# Tao–Thouless crystals on a thin cylinder

**Student:** Which premises turn interacting electrons in a Landau level into a classical crystal?

**Lecturer:** Take spin-polarised electrons of charge $-e$ on a cylinder with axial coordinate $x$ and circumferential coordinate $y\equiv y+L$. A uniform field $B$ is normal to the surface, the vector potential is $Bx\,\hat{\mathbf y}$, and $\ell=\sqrt{\hbar/eB}$. We project onto the lowest Landau level and drop its constant kinetic energy. The normalised orbitals are

$$\psi_j=\frac{e^{-2\pi i jy/L}\,e^{-(x-ja)^2/2\ell^2}}{\sqrt{\sqrt\pi\,\ell L}},\qquad a=\frac{2\pi\ell^2}{L},$$

with integer $j$. They form a chain of sites with spacing $a$, and the filling is the number of electrons per site. The ratio of spacing to width, $\kappa=a/\ell=2\pi\ell/L$, diverges as $L\to0$ at fixed $\ell$. The interaction $V(x,y)$ is even in each argument and periodic in $y$.

## The Hamiltonian of the chain

**Student:** But an interaction scatters electrons from one orbital to another. That is hopping, and a classical crystal has none.

**Lecturer:** Then we compute the hopping. Completing the square gives

$$\psi_{j+m}^*\psi_j=\frac{e^{2\pi i my/L}}{L}\;e^{-\kappa^2m^2/4}\;\frac{e^{-[x-(j+m/2)a]^2/\ell^2}}{\sqrt\pi\,\ell}.$$

The $y$ integrals conserve the sum of the two orbital indices. If one electron goes from $j$ to $j+m$, the other therefore goes from some site $j+k+m$ to $j+k$. The two products contain normalised Gaussians of variance $\ell^2/2$ whose centres are $ka$ apart. Their convolution has variance $\ell^2$, so the amplitude is

$$W_{km}=e^{-\kappa^2m^2/2}\int_{-\infty}^{\infty}dx\;g(x-ka)\,v_m(x),\tag{1}$$

where

$$g(x)=\frac{e^{-x^2/2\ell^2}}{\sqrt{2\pi}\,\ell},\qquad v_m(x)=\frac1L\int_0^L dy\;V(x,y)\cos\frac{2\pi my}{L}.$$

Exchanging the two final orbitals interchanges $k$ and $m$ and brings a fermionic minus sign. Hence

$$H=\sum_j\sum_{k>|m|}V_{km}\,c^\dagger_{j+m}c^\dagger_{j+k}c_{j+k+m}c_j,\qquad V_{km}=W_{km}-W_{mk}.\tag{2}$$

The condition $k>|m|$ counts each process once, because the pair's separation is $k+m$ before it and $k-m$ after it. The terms with $m=0$ are electrostatic, $V_{k0}\hat n_j\hat n_{j+k}$ with $\hat n_j=c_j^\dagger c_j$. The others are hopping.

**Student:** Show me a case in which the integral can be done.

**Lecturer:** Take the $V_1$ pseudopotential, defined here as $V=4\pi\ell^4V_1\nabla^2\delta(\mathbf r)$ with a delta function periodic in $y$. Then

$$v_m(x)=\frac{4\pi\ell^4V_1}{L}\left[\delta''(x)-\frac{\kappa^2m^2}{\ell^2}\,\delta(x)\right].$$

Since $g''(ka)=(\kappa^2k^2-1)\,g(ka)/\ell^2$, equation (1) becomes

$$W_{km}=\frac{2\kappa V_1}{\sqrt{2\pi}}\left[\kappa^2(k^2-m^2)-1\right]e^{-\kappa^2(k^2+m^2)/2}.$$

The $-1$ cancels against the exchange term, leaving

$$V_{km}=\frac{4\kappa^3V_1}{\sqrt{2\pi}}\,(k^2-m^2)\,e^{-2\pi^2(k^2+m^2)\ell^2/L^2}.\tag{3}$$

Thus $V_{km}/V_{k0}=(1-m^2/k^2)\,e^{-\kappa^2m^2/2}$, which vanishes for $m\ne0$ as $L\to0$.

**Student:** You compared terms with the same $k$. Equation (3) also gives $V_{21}/V_{30}=e^{2\kappa^2}/3$, which diverges. You cannot discard $V_{21}$ as small and keep $V_{30}$.

**Lecturer:** Correct. For $V_1$, each hopping term dies relative to the electrostatic term of the same $k$, but not relative to all of them. For the Coulomb interaction we can prove more. Measure distance along the chord of a cylinder of radius $R=L/2\pi$, in a medium of relative permittivity $\varepsilon$:

$$V=\frac{C}{\sqrt{x^2+4R^2\sin^2(y/2R)}},\qquad C=\frac{e^2}{4\pi\varepsilon\varepsilon_0}.$$

Its average around the circumference is

$$v_0(x)=\frac{2C}{\pi\sqrt{x^2+4R^2}}\;K\!\left(\frac{4R^2}{x^2+4R^2}\right),$$

where $K(\mu)=\int_0^{\pi/2}(1-\mu\sin^2\theta)^{-1/2}d\theta$. In units of $a$, the Gaussian $g$ has width $1/\kappa$ and the radius is $1/\kappa^2$. For $k\ge1$ the integral (1) therefore concentrates at $x=ka$, where $v_0\to C/(ka)$. With $E_0=C/a$, this gives $W_{k0}/E_0\to1/k$.

**Student:** What about $x=0$, where $v_0$ diverges?

**Lecturer:** The divergence is logarithmic, and $v_0$ approaches $C/|x|$ for $|x|\gg R$. Its integral over $|x|<\ell$ thus grows as $2C\ln\kappa$. For $k\ge1$ that region carries a weight that falls as a Gaussian in $\kappa$. For $k=0$ it makes $W_{00}/E_0$ grow as $\kappa\ln\kappa$.

Because $V$ is positive, $|v_m|\le v_0$, and so

$$|W_{km}|\le e^{-\kappa^2m^2/2}\,W_{k0}.\tag{4}$$

The Gaussian factor beats $\kappa\ln\kappa$, so every hopping and exchange amplitude vanishes relative to $E_0$, while every direct term survives. We define the Tao–Thouless limit by taking $L\to0$ term by term in $H/E_0$. The result is

$$H_{\rm TT}=\sum_j\sum_{r\ge1}E(r)\,\hat n_j\hat n_{j+r},\qquad E(r)=\frac{E_0}{r}.\tag{5}$$

Every pattern of zeros and ones is an eigenstate of this Hamiltonian.

## The ground state

**Student:** At filling $1/3$ I can space the electrons equally. At $2/5$ the mean spacing is not an integer. Why should one pattern suit near and distant neighbours at once?

**Lecturer:** Because of convexity. Let $E(r)$ be any positive function that decreases to zero and satisfies

$$b(r)\equiv E(r+1)+E(r-1)-2E(r)>0\qquad(r\ge2).$$

The Coulomb form qualifies, since $b(r)=2E_0/[r(r^2-1)]$.

Let the filling be $p/q$, with coprime integers $0<p<q$. Label the occupied sites in order by $X_i$, and impose periodicity, $X_{i+N}=X_i+M$ with $N/M=p/q$. The energy per period is a sum over neighbour orders $n\ge1$ of

$$U_n=\sum_{i=1}^N E(X_{i+n}-X_i).$$

We measure each $U_n$ from its own minimum. This subtracts a constant independent of the pattern and removes the divergence of the Coulomb sum.

For each $n$, the $N$ distances add up to $nM$, whatever the pattern. Suppose two of them, $r$ and $r'$, obey $r'\ge r+2$. Replacing them by $r+1$ and $r'-1$ keeps the total and changes $U_n$ by

$$-\left[b(r+1)+\dots+b(r'-1)\right]<0.$$

Among all lists of positive integers with that total, the minimum therefore belongs to those whose entries differ by at most one. Equivalently, each entry lies less than one unit from the mean:

$$\left|X_{i+n}-X_i-\frac{nq}{p}\right|<1.\tag{6}$$

**Student:** That is a lower bound for each $n$ separately. You changed distances as though they were independent, and they are not.

**Lecturer:** So we must find the patterns that satisfy (6) for all $n$ together. Define the integers $d_i=pX_i-qi$. Condition (6) reads $|d_{i+n}-d_i|<p$. If $s$ is the largest $d_i$, this means $s-p<d_i\le s$ for every $i$, or

$$X_i=\left\lfloor\frac{qi+s}{p}\right\rfloor,\tag{7}$$

where the brackets denote rounding down. Conversely, (7) satisfies (6) for any integer $s$. These patterns reach all the lower bounds together, and any other pattern exceeds at least one. They obey $X_{i+p}=X_i+q$, so they are crystals with $p$ electrons in a cell of $q$ sites.

**Student:** There are infinitely many integers $s$. How many distinct crystals are there?

**Lecturer:** Since $p$ and $q$ are coprime, $d_i$ runs through all $p$ integers from $s-p+1$ to $s$, so a labelled pattern fixes $s$. Relabelling $i\to i+1$ changes $s$ by $q$ without moving an electron. Distinct crystals therefore correspond to $s$ modulo $q$, and the ground state is $q$-fold degenerate. Translation by one site changes $s$ by $p$, which generates all $q$ residues.

At $2/5$, the choice $s=0$ gives the sites $0,2,5,7,\dots$. The cell is ●○●○○, where ● is an occupied site and ○ an empty one, and the ground states are the five translates of this pattern.

## Domain walls and the pair gap

**Student:** Each site holds zero or one electron. Where could a fractional charge come from?

**Lecturer:** From a wall between two of these crystals. Raising $s$ to $s+1$ in (7) moves one electron per cell one site to the right. It is the electron with $d_i=s-p+1$, which acquires $d_i=s+1$. Make this move in $D$ consecutive cells and leave the rest alone. For $2/5$ and $D=3$:

- before: ●○●○○ ●○●○○ ●○●○○ ●○●○○ ●○●○○
- after: ●○●○○ ●○○●○ ●○○●○ ●○○●○ ●○●○○

The spacings used to alternate between 2 and 3. Now the left wall has two successive spacings of 3, and the right wall has two of 2.

Define the charge of a wall from the excess density averaged over a cell. Inside the block, an electron has crossed one bond out of every $q$, so the averaged transfer from left to right is $1/q$ of an electron. The averaged density away from the walls is unchanged. The left wall therefore carries $+e/q$ and the right wall $-e/q$.

**Student:** Their energy looks harder. Each moved electron changes its distance to infinitely many others.

**Lecturer:** Those changes converge absolutely, because the differences $E(r)-E(r+1)$ are positive and telescope. We may therefore group them by neighbour order $n$. For each $n$ the changes of distance add up to zero, since a moved electron lengthens one distance and shortens another.

First let $n$ not be a multiple of $p$. The values $d=s-p+1$ and $d=s+1$ both belong to the sublattice on which we moved electrons, and labels on that sublattice differ by multiples of $p$. No $n$th-neighbour pair contains both values, so (6) still holds. The distances keep their two allowed values, and their total is unchanged, so the number of each is unchanged. These orders cost nothing.

Now let $n=kp$. Before the move, all these distances were $kq$. Afterwards, $\min(k,D)$ pairs have the right member moved and the left one unmoved, which gives distance $kq+1$. Equally many have the reverse, which gives $kq-1$. The energy of the two walls is therefore

$$\Delta(D)=\sum_{k=1}^\infty\min(k,D)\,b(kq).\tag{8}$$

The pair gap is defined as the energy of infinitely separated walls:

$$\boxed{\;\Delta=\sum_{k=1}^\infty k\left[E(kq+1)+E(kq-1)-2E(kq)\right]\;}\tag{9}$$

Every term is positive. The sum is finite, because $k\le kq-1$ and summation by parts gives

$$\sum_{r=2}^{J}(r-1)\,b(r)=E(1)-E(J)-(J-1)\left[E(J)-E(J+1)\right]\le E(1).$$

**Student:** The numerator $p$ has disappeared. Are you claiming the same gap at $1/5$ and $2/5$?

**Lecturer:** Yes, for the Hamiltonian (5) with the same $E(r)$. At filling $1/q$ every neighbour order contributes. At $p/q$ the orders $kp$ contribute those same terms, and we showed that the other orders contribute zero.

For the Coulomb interaction, $k\,b(kq)=2E_0/[q(k^2q^2-1)]$. The partial-fraction expansion of the cotangent, valid for non-integer $z$, is

$$\pi z\cot\pi z=1-2z^2\sum_{k=1}^\infty\frac1{k^2-z^2}.$$

Setting $z=1/q$ gives

$$\Delta=\frac{E_0}{q}\left(1-\frac{\pi}{q}\cot\frac{\pi}{q}\right),\qquad E_0=\frac{e^2L}{8\pi^2\varepsilon\varepsilon_0\ell^2}.\tag{10}$$

**Student:** But (8) increases with $D$. A close pair costs less than your gap.

**Lecturer:** It does, so $\Delta$ is the cost of a dissociated pair, and the walls attract. For large $D$, use $b(kq)\to2E_0/(kq)^3$ and replace the sum by an integral:

$$\Delta-\Delta(D)=\sum_{k>D}(k-D)\,b(kq)\simeq\int_D^\infty\frac{2E_0(k-D)}{q^3k^3}\,dk=\frac{E_0}{q^3D}.$$

The walls are a distance $qDa$ apart, and

$$\frac{E_0}{q^3D}=\frac{(e/q)^2}{4\pi\varepsilon\varepsilon_0\,(qDa)}.\tag{11}$$

This is Coulomb's law for charges $\pm e/q$. The energy thus reproduces the charge that we found by counting.

Compare the exact sum (8), shown as points, with the curve $\Delta-E_0/(q^3D)$ for two point charges $\pm e/q$, both drawn for $q=5$ in units of $E_0$. The curve lies 4.4 percent below the exact energy at $D=1$ and only 0.18 percent below it at $D=3$, so Coulomb's law already holds for walls a few cells apart. Both rise towards the pair gap, $\Delta/E_0$ = 0.0270, as the walls separate.

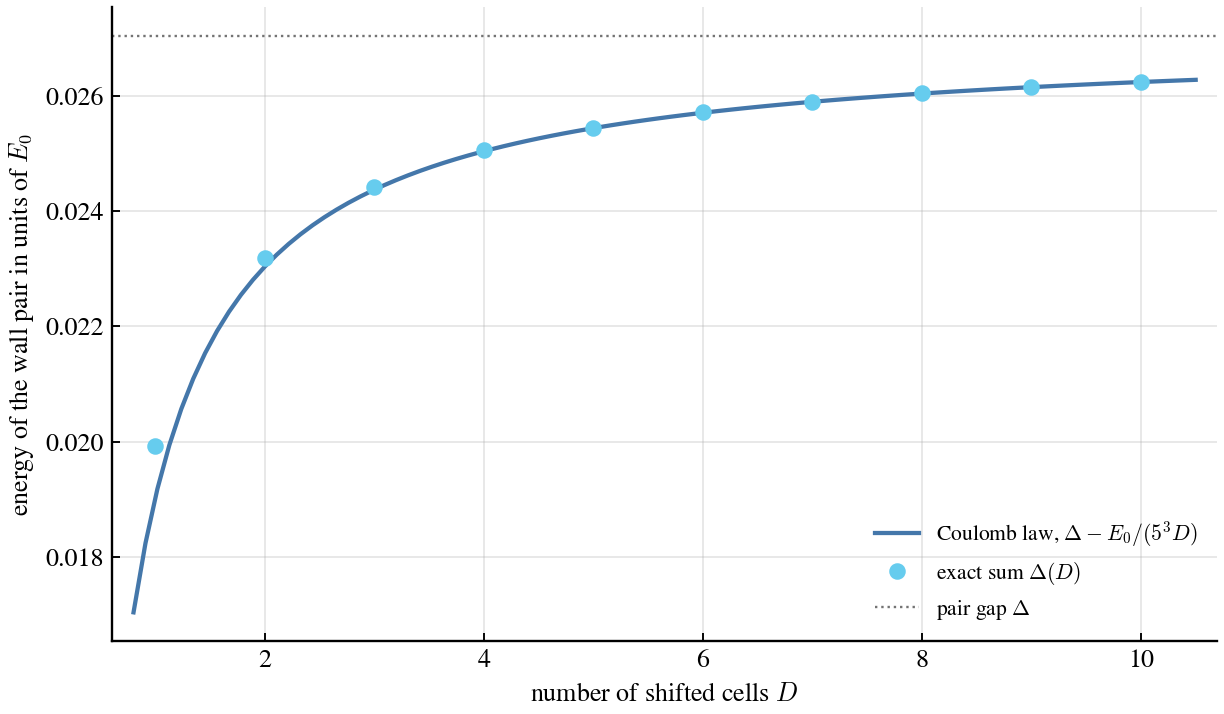

## Numbers at filling 2/5

**Student:** Then put in numbers for the crystal ●○●○○, including the size of the terms you dropped.

**Lecturer:** Take $B$ = 10 T and a model cylinder with an assumed circumference $L$ = 10 nm and an assumed permittivity $\varepsilon$ = 13. Then $\ell$ = 8.11 nm, $\kappa$ = 5.10, $a$ = 41.4 nm and $E_0$ = 2.68 meV.

The factor $e^{-\kappa^2m^2/2}$ in the bound (4) is 2.3 × 10⁻⁶ for $|m|=1$ and smaller for larger $|m|$. The first term of the gap sum, $b(5)=E_0/60$, supplies 62 percent of $\Delta$. Computing it from the integrals $W_{40}$, $W_{50}$ and $W_{60}$ at this circumference, instead of from $E_0/r$, changes it by 0.96 percent.

For the limiting Hamiltonian (5), equations (8) and (11) give:

| Cells $D$ | Separation $5Da$ (nm) | $\Delta(D)$ (meV) | $\Delta-E_0/(5^3D)$ (meV) |
|---|---|---|---|
| 1 | 207 | 0.05336 | 0.05099 |
| 3 | 620 | 0.06540 | 0.06528 |
| 10 | 2070 | 0.07028 | 0.07028 |

The model's ground state is the fivefold degenerate crystal ●○●○○, and the walls between the crystals $s$ and $s+1$ carry charges $\pm e/5$. By (10), a dissociated pair of these walls costs $\Delta/E_0=\frac15\left(1-\frac\pi5\cot\frac\pi5\right)$ = 0.0270, that is, $\Delta$ = 0.0724 meV, or $\Delta/k_B$ = 0.840 K.